Spontaneous stress-domain width on Si(001)

Model and conventions

On Si(001), neighbouring single atomic layers of the diamond lattice are related by a quarter turn about the surface normal combined with a shift. The dimer bonds therefore turn by a right angle at each single-layer step. Consider a surface that is flat on average, with alternating up and down steps at equal spacing l. The steps run along y, and x points along the surface at right angles to them. The solid fills z > 0.

Let τ(x) be the surface-stress component τ_xx. It has the unit of force per length. Its value along the dimer bond differs from its value across the bond by F, so τ alternates between two levels. For sharp walls,

τ₀(x) = τ̄ + F/2 for 0 < x < l,
τ₀(x) = τ̄ − F/2 for −l < x < 0,

with period 2l. Each domain has width l, and there is one wall per length l. The energy of a wall per unit length along y, apart from the long-range elastic relaxation, is C1. If two wall energies alternate, C1 is their mean.

A surface layer under stress τ(x) is in equilibrium if it exerts on the solid the tangential force per area

t(x) = dτ/dx.

Sharp walls would give line forces +F and −F in turn. To make the energy finite, each line force is spread with the normalised Lorentz profile

g_a(x) = (a/π)/(x² + a²).

The cutoff a is the half-width at half-maximum of this profile. This choice fixes the numerical factor inside the logarithm below.

The solid is a linear, isotropic elastic half-space with shear modulus μ and Poisson ratio ν. The strain is plane: nothing depends on y, and there is no displacement along y. The mean strain along x is zero. If u(x) is the surface displacement along x and ε = du/dx, the surface contributes ∫τε dx to the energy, per unit length along y. The average τ̄ contributes nothing, because ε has zero mean. Energies are counted from a surface with a single domain; the two single-domain surfaces have equal energy by the quarter turn.

The result to be derived is

E(l) = [C1 − C2 ln(l/(πa))]/l,  C2 = F²(1 − ν)/(2πμ),

for the energy per area when l ≫ a, with its minimum at

l* = πa exp(1 + C1/C2).

First derivation: elastic modes and a stationary point

Step 1: response to one mode. Let the surface force be t = T sin kx, with k > 0. The Airy function

φ = −(T/k) z e^(−kz) cos kx

satisfies the biharmonic equation and decays into the solid. The stresses are σ_xx = ∂²φ/∂z², σ_zz = ∂²φ/∂x² and σ_xz = −∂²φ/∂x∂z. Since the outward normal at the surface points along −z, the applied tangential force is −σ_xz. At z = 0 this gives

−σ_xz = T sin kx,  σ_zz = 0,  σ_xx = 2T cos kx.

The boundary conditions are met. Hooke's law in plane strain reads

ε_xx = [(1 − ν)σ_xx − νσ_zz]/(2μ),

so the surface strain is (1 − ν)T cos kx/μ. Integration gives the displacement

u = U sin kx,  U = (1 − ν)T/(μk).

A shift of the origin gives the same ratio U/T for a cosine mode.

Step 2: energy of one mode. The stored elastic energy is half the work of the final force on the final displacement. Averaged over x, it is TU/4 per area. Expressed through U alone, this is μkU²/[4(1 − ν)].

The surface term is the average of τ du/dx. Integration by parts over a period turns it into minus the average of tu, which is −TU/2. For a prescribed T, the energy as a function of U is therefore

e(U) = μkU²/[4(1 − ν)] − TU/2.

It is least at U = (1 − ν)T/(μk), in agreement with Step 1, and the least value is

e_min = −(1 − ν)T²/(4μk).

Step 3: modes of the domain pattern. The square wave has the Fourier series

τ₀ − τ̄ = (2F/π) Σ sin(mπx/l)/m,  m = 1, 3, 5, …

The Lorentz profile multiplies the mode of wave number k by e^(−ka). Differentiation gives

t(x) = (2F/l) Σ e^(−k_m a) cos k_m x,  k_m = mπ/l.

The amplitude of mode m is thus T_m = (2F/l) e^(−k_m a). Different modes are orthogonal over a period, so their energies add:

e_rel = −[(1 − ν)/(4μ)] Σ T_m²/k_m
= −[(1 − ν)F²/(πμl)] Σ e^(−2mη)/m,  η = πa/l.

For 0 < q < 1, the sum of q^m/m over odd m is ½ ln[(1 + q)/(1 − q)]. With q = e^(−2η), the fraction in the logarithm is coth η. Hence

e_rel = −(C2/l) ln coth(πa/l),  C2 = F²(1 − ν)/(2πμ).

Step 4: wide domains. The expansion

η coth η = 1 + 2 Σ η²/(η² + n²π²),  n = 1, 2, 3, …

lies above 1 and below 1 + η²/3, because the sum of 1/n² is π²/6. Consequently

0 < ln coth η − ln(1/η) < η²/3.

For l ≫ a the logarithm becomes ln(l/(πa)). Adding the wall energy C1/l gives E(l) as stated.

Step 5: stationary point. Differentiation gives

dE/dl = −[C1 + C2 − C2 ln(l/(πa))]/l².

The bracket vanishes at ln(l/(πa)) = 1 + C1/C2. For smaller l the derivative is negative, and for larger l it is positive. The stationary point is therefore the minimum, and

l* = πa exp(1 + C1/C2).

Second derivation: line forces and an inequality

Step 1: strain of one line force. Put a line force P per unit length along y on the surface at x = 0, pointing along +x. Use polar coordinates about this line, with θ = 0 along +x and θ = π along −x, so that the solid occupies 0 < θ < π. The radial stress field

σ_rr = −(2P/π) cos θ/r,  σ_θθ = σ_rθ = 0

obeys the equilibrium equations, since rσ_rr does not depend on r. Its trace is harmonic, as compatibility requires without body forces, and the surface away from the line is free of traction. The stress exerts on a half-cylinder around the line the x-force

−(2P/π) ∫ cos²θ dθ = −P,

with the integral taken from 0 to π. This balances the applied force. The z-force vanishes because the integral of sin θ cos θ is zero.

On the surface, both sides of the line are described by σ_xx = −2P/(πx). Since σ_zz = 0 there, the strain is

ε(x) = −(1 − ν)P/(πμx).

Step 2: energy from the strain. Multiply the alternating part of the surface stress by a number λ, and raise λ from 0 to 1. At each λ the solid is in mechanical equilibrium, so the change of displacement makes no first-order contribution to the energy. The derivative of the energy with respect to λ is the integral of (τ − τ̄)ε_λ. Linearity gives ε_λ = λε. Integration over λ yields the relaxation energy

W = ½ ∫ (τ − τ̄)ε dx.

The integral over one domain gives the energy per domain and per unit length along y.

Step 3: moving the spread into the strain. Both τ and ε in W carry the Lorentz spread a. The profile g_a is even, so in an integral over a full period the spread of τ can be moved onto ε. The stress is then the sharp τ₀, and the strain has been averaged twice.

The function 1/(x + ib), with b > 0, is analytic in the upper half-plane and decays there. By the Poisson integral, averaging it with g_a gives 1/(x + i(b + a)). Taking b → 0 after the real part, two averages turn 1/x into

x/(x² + 4a²),

which is the real part of 1/(x + 2ia).

Step 4: strain of all walls. The wall at x = nl carries the force (−1)ⁿF. The sums over positive and negative n converge separately by the alternating-series theorem. The partial-fraction series of the inverse sine is

Σ (−1)ⁿ/(ζ − nl) = (π/l)/sin(πζ/l),

with n running over all integers. At ζ = x + 2ia its real part gives the doubly averaged strain

ε₂(x) = −[(1 − ν)F/(μl)] sin p cosh 2η/(sin²p + sinh²2η),

where p = πx/l and η = πa/l. This strain changes sign under x → x + l, so its mean over a period is zero. The stress variation also changes sign. All domains therefore have the same relaxation energy.

Step 5: energy of one domain. In 0 < x < l the sharp stress variation is F/2. Thus

W = −[(1 − ν)F²/(4πμ)] J,

J = ∫ sin p cosh 2η/(sin²p + sinh²2η) dp,

with p from 0 to π. Set c = cos p. The denominator becomes cosh²2η − c², and

J = ∫ cosh 2η/(cosh²2η − c²) dc
= ln[(cosh 2η + 1)/(cosh 2η − 1)]
= 2 ln coth η,

with c from −1 to 1. Hence

W = −[F²(1 − ν)/(2πμ)] ln coth(πa/l) = −C2 ln coth(πa/l).

For a/l → 0, tanh(πa/l) divided by πa/l tends to 1. The leading form is therefore −C2 ln(l/(πa)). With one wall energy C1 per domain, division by l gives E(l).

Step 6: minimum without a derivative. Define l* = πa exp(1 + C1/C2) and write l = l* eˢ. Then

C1 − C2 ln(l/(πa)) = −C2(1 + s),

and therefore

E = −(C2/l*) (1 + s)e^(−s).

For every real s, eˢ ≥ 1 + s, with equality at s = 0. It follows that E ≥ −C2/l*, and that equality holds at l = l*. This establishes both the optimum width and the minimum energy

E(l*) = −C2/l*.

The value is negative, whereas E tends to zero for l → ∞. In the model the domains thus form spontaneously even when C1 is positive.

A boron-doped model surface

The elastic constants are the compiled values for silicon by Oses 2018: C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa. The isotropic medium is defined by their Voigt averages:

μ = (C11 − C12 + 3C44)/5,
κ = (C11 + 2C12)/3,
ν = (3κ − 2μ)/(6κ + 2μ).

Here κ is the bulk modulus. These formulas give μ = 68.0 GPa and ν = 0.218.

The assumed surface-stress difference is F = 1 N/m, and the assumed cutoff is a = 0.4 nm. Boron enters the model through the wall energy alone. Its assumed value is C1 = 5 meV/Å with boron and 8 meV/Å without it. The results are:

C2 = 1.14 meV/Å
C1/C2 with boron = 4.38
l* with boron = 272 nm
l* without boron = 3760 nm
E(l*) with boron = −6.72 × 10⁻⁶ J/m²

The widths are those of one domain; the period is twice as large. At fixed F, a, μ and ν, lowering C1 by ΔC1 divides the width by exp(ΔC1/C2), here by 13.8.

The use of l ≫ a can be tested within the same model. With η = πa/l, the energy before the logarithm is simplified is

E = η[C1 − C2 ln coth η]/(πa).

Setting its derivative with respect to η to zero gives

C1/C2 = ln coth η − 2η/sinh 2η.

For the boron-doped parameters, the root corresponds to l = 272.210 nm, compared with 272.216 nm from the closed formula.

The form of E in terms of s also gives the cost of a wrong width. At l = 2l* the energy gain is 0.847 of its greatest value, and at l = l*/2 it is 0.614 of that value.

The plot below shows E(l) for l ≫ a, divided by the magnitude of its minimum, for the boron-doped surface with C1 = 5 meV/Å, F = 1 N/m, a = 0.4 nm and the elastic constants above. On the logarithmic width axis the energy rises steeply towards narrow domains and only slowly towards wide ones. Below l = l*/e, which is 100 nm, it lies above that of a single domain.

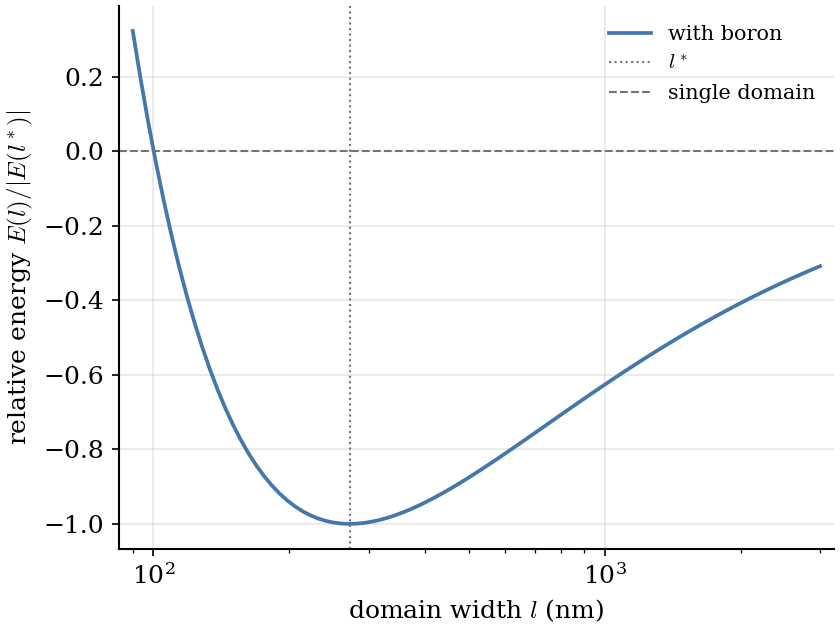

Since C2 is proportional to F², the logarithmic derivative of the width at fixed C1 is

d ln l*/d ln F = −2C1/C2.

With boron it equals −8.76. A larger stress difference therefore makes the domains narrower.

What each route assumes

Both routes use the same physical model:

• The half-space is linear, isotropic and in plane strain, with zero mean strain along x.
• The surface is treated as a plane when the elastic field is calculated. The steps enter through C1 and through the change of surface stress.
• The domains are straight, periodic and equally wide. The two stress levels do not depend on strain.
• C1 does not depend on l. The minimised quantity is an energy, without a contribution from the entropy of wandering walls.
• Each wall has the Lorentz profile of half-width a, and l ≫ a.

The pair C1 and a must belong to the same convention. If the cutoff is changed from a to a′, the wall energy must become C1′ = C1 − C2 ln(a′/a). Then E(l) and l* remain unchanged.

The first route also assumes that the periodic force can be resolved into Fourier modes whose elastic responses superpose. It obtains the energy by minimising over each displacement amplitude, and it finds the width from the sign of dE/dl.

The second route assumes that the fields of the single line forces superpose to the field of the infinite alternating array. It obtains the energy by raising the stress difference from zero in a linear solid, and it finds the width from eˢ ≥ 1 + s. It needs neither the Fourier series of the domain pattern nor the energy of a sinusoidal mode.